Dear colleague,

Water enters a blind hole in an oxide and traps nitrogen at the bottom. If you change one condition, does the gas take more or less time to dissolve, and by how much? I will reduce the filling time to three factors, predict each response from them, and then calculate it.

The model

The hole is a cylinder with impermeable walls, diameter d and depth H ≫ d. The liquid has surface tension γ and a constant contact angle θ < 90°, measured through the liquid. The gas pressure then exceeds the liquid pressure by the constant capillary pressure

Pc = 4γ cos θ/d.

The meniscus counts as flat for volumes and diffusion lengths. The gas is ideal, at uniform temperature T, and R is the gas constant. Vapour pressure, gravity, inertia and viscous pressure drops are left out. Dissolved gas has diffusivity D. The Ostwald solubility S is the equilibrium ratio of the molar concentration in the liquid to that in the gas. It is taken as independent of pressure, and this equilibrium holds at the meniscus. A stirred bath fixes the concentration at the mouth.

Three pressures can be set separately. The gas fills the hole at pressure Pi when the liquid seals it. The liquid is at pressure Pl, so the trapped gas is brought to Pg = Pl + Pc. The bath contains the gas concentration S Pb/(RT), which defines its saturation pressure Pb. I require Pg > Pi and Pg > Pb.

The filling time

Take the compression from Pi to Pg as complete before any gas dissolves. By Boyle's law the liquid plug then has the length

x₀ = H(1 − Pi/Pg).

In quasi-steady diffusion the concentration is linear along a plug of length x, and Fick's law gives the outward flux D S (Pg − Pb)/(RT x). The gas remaining per unit area is Pg(H − x)/(RT). Equating its rate of loss to the flux gives

Pg x dx/dt = D S (Pg − Pb).   (1)

Integrate from x₀ to H and use Pg(H − x₀) = Pi H. The filling time is

τ = Pi H xm/[D S (Pg − Pb)],   xm = (H + x₀)/2 = H[1 − Pi/(2Pg)].   (2)

These are the three factors: the amount Pi H, the mean path xm, and the drive Pg − Pb. The time is amount times path, divided by drive and by D S. The path is confined between H/2 and H.

For a bath saturated at the ambient pressure, Pi = Pl = Pb = P₀, and (2) becomes

τ = H² P₀ (P₀ + 2Pc)/[2 D S Pc (P₀ + Pc)].   (3)

With p = Pc/P₀ this reads

τ = [H²/(2DS)] [1/p + 1/(1 + p)].

Both terms fall as p rises. The logarithmic sensitivity is

s = −∂ ln τ/∂ ln p = 1 − 1/(3 + 2p + 1/p).   (4)

Since 2p + 1/p ≥ 2√2, we have 2√2 − 2 ≤ s < 1. Dividing p by a factor k > 1 therefore multiplies τ by less than k, but by at least k^(2√2 − 2).

The quasi-steady premise has a definite measure. A plug of length H with a linear profile holds the excess gas S(Pg − Pb)H/(2RT) per unit area. Its ratio to the trapped amount is

ε = S(Pg − Pb)/(2Pi).

By (2), τ ≥ H²/(4εD), and by (1), (x/D) dx/dt < 2ε. For ε ≪ 1, filling is thus slow on the diffusion time scale H²/D, and the motion of the plug carries little excess gas, measured above the bath concentration, compared with diffusion. This is the meaning of "sparingly soluble" here, and at large p it demands more than S ≪ 1. All times below are those of leading order in ε.

The reference case

Take d = 100 nm, H = 5000 nm and P₀ = 100 kPa. For a model of nitrogen in water on oxide I assume γ = 0.07 N/m, θ = 60°, D = 2 × 10⁻⁹ m²/s and S = 0.015. The numbers that follow belong to this model.

These inputs give Pc = 1.40 MPa, p = 14, s = 0.968 and ε = 0.105. Compression alone fills 93.3 percent of the depth, and the mean path is 0.967 H. The remaining gas dissolves in τ₀ = 57.5 ms. Each change below starts from this case.

1. Double the depth.

The amount doubles and the path doubles, while the drive stays the same. Filling must take four times as long. Equation (2) gives 230 ms.

2. Double the diameter.

A wider opening brings no gain, because the trapped gas and the diffusion cross-section grow by the same factor. The capillary pressure halves, and so does the drive. Weaker compression shortens the path a little, so expect somewhat less than twice the time. By (4) the factor lies between 1.78 and 2. The calculation gives 112 ms, a factor of 1.94. At equal depth the narrower hole fills first.

3. Add a wetting agent.

Assume that it lowers θ to 0° and γ to 0.025 N/m, with D and S unchanged. The drive depends on the product γ cos θ, which falls from 0.0350 to 0.0250 N/m. Filling should therefore be slower despite the smaller angle, by a factor of about 1.40 from the drive alone. With the change of path included, the time is 79.5 ms, a factor of 1.38.

4. Double the ambient pressure and let everything equilibrate before immersion.

Twice as much gas is trapped. The drive does not change, because Pg and Pb rise equally. The plug starts shorter, so again expect somewhat less than twice the time. Indeed p is halved, just as in change 2, and the result is the same: 112 ms, a factor of 1.94.

5. Raise the liquid pressure just after sealing.

Apply an extra ΔP = 100 kPa with a piston, so that the gas content of the bath stays fixed. The liquid pressure is the same as in change 4, but now the amount is unchanged and the drive rises to Pc + ΔP. The path lengthens, which works against the gain. The sign is nevertheless settled: the step replaces Pc by Pc + ΔP in (3), and τ falls with Pc. The drive alone predicts a saving of 6.67 percent. The calculation gives 53.8 ms, a saving of 6.47 percent. The same rise in pressure thus slows or speeds the filling according to when it is applied.

6. Degas the bath completely.

With Pb = 0 and the hole still sealed at P₀, amount and path are unchanged. The drive rises from Pc to P₀ + Pc, so

τ/τ₀ = Pc/(P₀ + Pc).   (5)

The gain should be small, because capillarity already supplies a drive more than ten times P₀. The time is 53.7 ms, a saving of 6.67 percent. This slightly exceeds the saving in change 5, which has the same drive but a longer path. Degassing halves the time when Pc = P₀, which at this diameter and surface tension requires θ = 88.0°.

7. Warm the system before immersion.

The factor RT cancels between amount and flux, so temperature acts through D, S and γ cos θ. Assume that the warming multiplies D by 1.5, S by 0.8 and γ by 0.95 at fixed θ. Faster diffusion competes with lower solubility and weaker drive. With the path held fixed, the time is multiplied by the reciprocal of the product of these three factors, 0.877, so diffusion wins. The full calculation gives 50.4 ms, a factor of 0.876.

Across the seven changes the largest value of ε is 0.113, reached in changes 5 and 6, so none of them strains the quasi-steady premise much more than the reference case does.

The plot below shows τ against p = Pc/P₀ for the saturated bath and for changes 4, 5 and 6, with H, D and S at their reference values, P₀ = 100 kPa and ΔP = 100 kPa. Doubling the ambient pressure before immersion slows the filling at every p, whereas the piston and degassing gain little at the reference value p = 14, where capillarity supplies most of the drive. They matter when p is near or below 1: as p falls, the time for the saturated bath grows as 1/p, while these two curves level off.

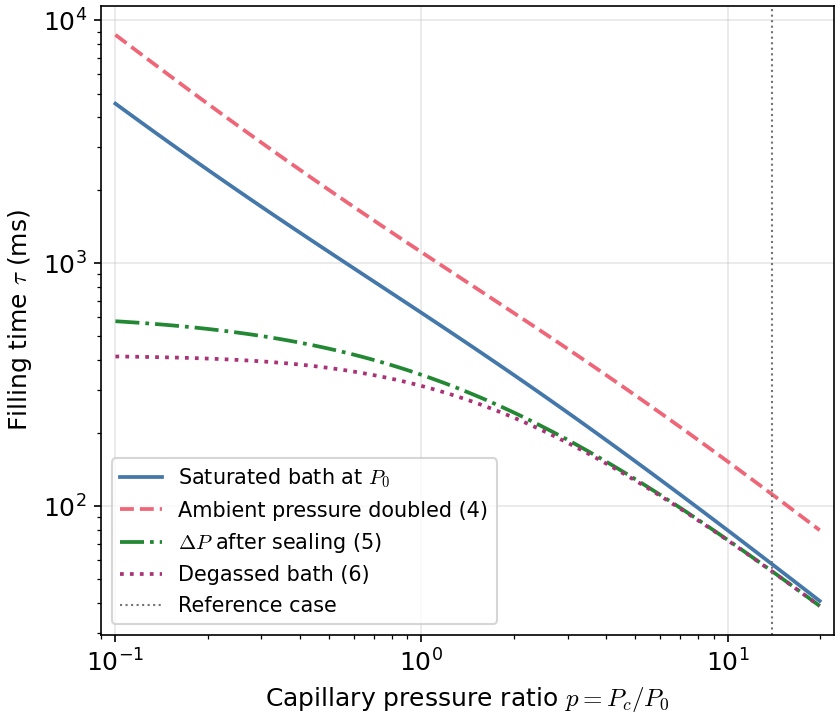

Best regards